Lecturer: Take a model wiring metal: a simple cubic crystal at zero temperature with one s orbital and one electron per atom, so the band is half filled. On-site energies are zero and only nearest neighbours interact. The hopping is H(R) = −t(a/R)^q and the pair repulsion is φ(R) = A(a/R)^p, with assumed a = 3.0 Å, t = 0.5 eV, q = 2 and p = 6. Neighbour orbitals are orthogonal, and A makes the crystal stress-free at R = a. Now make one change at a time, with all else fixed:

(1) stretch every bond by 1 percent;
(2) remove electrons until the Fermi level has dropped by 0.2 eV;
(3) switch on a neighbour overlap S(R) = s(a/R)^m, with assumed s = 0.02 and m = 2.

What are the sign and size of the stress?

Student: From which formula?

Lecturer: Strain the crystal, so that each R_a changes by Σ_b ε_ab R_b. The occupied states are stationary under their normalisation, so the band energy changes by Σ(ρ_ji dH_ij − W_ji dS_ij). Here ρ is the density matrix with both spins, and W is the same sum with each state weighted by its energy. Hence

σ_ab = (1/V) Σ_(i≠j) [ρ_ji ∂H_ij/∂R_a − W_ji ∂S_ij/∂R_a] R_b + (1/V) Σ_pairs φ′(R) R_a R_b/R.

R points from i to j, the first sum counts each pair twice, and tension is positive. Rotating the whole crystal costs no energy, so σ_ab = σ_ba. The pressure, −(σ_xx + σ_yy + σ_zz)/3, contains only R·∇ = R d/dR, the radial derivatives.

Student: And for our cube?

Lecturer: Per atom, V = a³, and each axis has two ordered neighbour terms and one pair. With R dH/dR = qt and R dφ/dR = −pA at R = a,

σ_xx = (2ρqt − pA)/a³.

The electrons pull and the repulsion pushes. Zero stress means pA = 2ρqt.

Student: Then (1) is easy. Longer bonds have weaker hopping, so the pull drops and the stress is compressive.

Lecturer: You forgot that the push drops too, and faster, because p > q. All hoppings scale together, so the states and ρ stay the same. To first order the stress is +(p − q) times the strain times the original pull: tension.

Student: I want numbers.

Lecturer: We need ρ. With Bloch phases θ₁, θ₂, θ₃ and C = cos θ₁ + cos θ₂ + cos θ₃, the band is −2tC. For a Fermi level at −2tc, the states with C > c are filled. Write that step as an integral over sin(u(C − c))/u and average each phase separately:

ρ(c) = (2/π) ∫₀^∞ J₀(u)² J₁(u) cos(uc)/u du,
n(c) = 1 − (2/π) ∫₀^∞ J₀(u)³ sin(uc)/u du,

where n is the number of electrons per atom. Half filling is c = 0, which gives ρ = 0.334 and a pull of 3.97 GPa. For (1), the first-order estimate is 0.159 GPa. With λ = R/a, the full expression, pull × λ⁻³(λ^(−q) − λ^(−p)), gives 0.147 GPa.

Student: For (2), fewer electrons means less glue. Removing a tenth of them should remove a tenth of the pull.

Lecturer: The sign is right, but the size is not. The electrons you remove have 0 < C < c. By cubic symmetry each contributes an average cosine of C/3 to ρ, which is less than c/3. Here c = 0.20, and 11.4 percent of the electrons leave. The pull can therefore fall by at most 2.3 percent.

Student: And the integral?

Lecturer: A fall of 1.1 percent, so the stress is −0.045 GPa, compressive.

How does the loss of pull compare with the loss of electrons as the Fermi level drops further? The plot shows both as percentages of their half-filled values, with t = 0.5 eV and every bond kept at R = a. The electron loss grows almost in proportion to the drop, while the loss of pull starts out flat and stays smaller over the whole range shown.

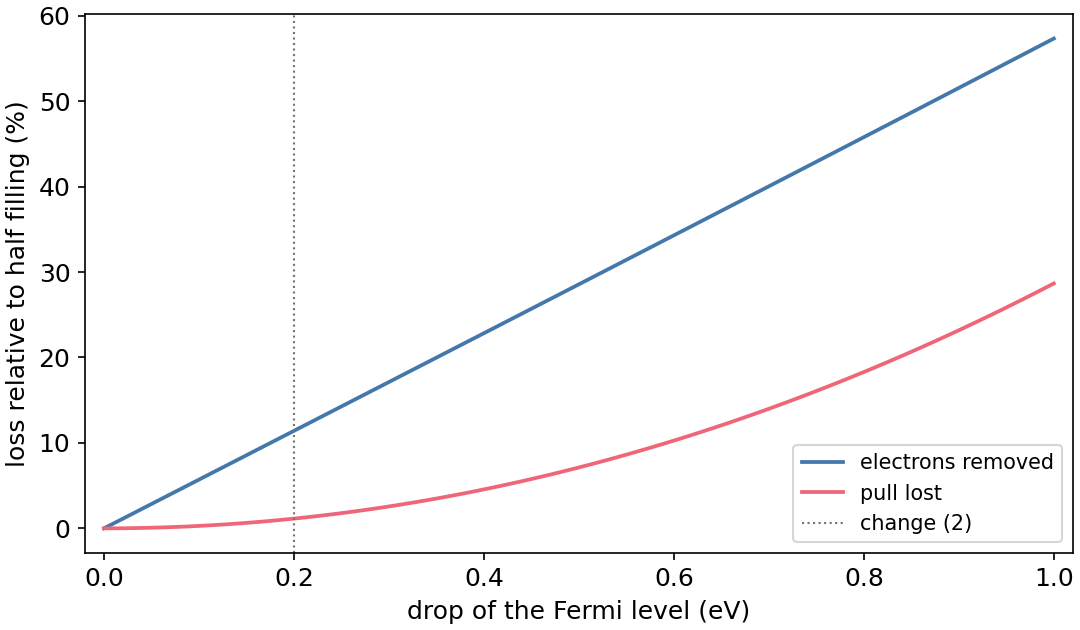

Student: So adding electrons instead would give tension?

Lecturer: No. ρ(c) is even in c, so raising the Fermi level by the same amount gives the same compressive stress.

Student: At least (3) must give tension. Overlap means stronger bonding.

Lecturer: Check both terms. The norm of a Bloch state becomes 1 + 2sC, which exceeds 1 for every filled state, so ρ falls. To first order in s, its change is −(4s/3)⟨C²⟩, averaged over all phases with empty states counted as zero. Half of the full average 3/2 is 3/4, so the change is −s. The same average gives W = −t.

Student: W is negative, and it enters with a minus sign. That looks like tension.

Lecturer: It multiplies R dS/dR = −ms, which is negative as well. The two terms are −sqt and −mst, and two ordered neighbours give

Δσ_xx = −2(q + m)st/a³ = −0.475 GPa.

Student: So both terms push.

Lecturer: Yes. To first order, overlap cancels 12.0 percent of the original pull. Of the three changes, only the stretch produces tension.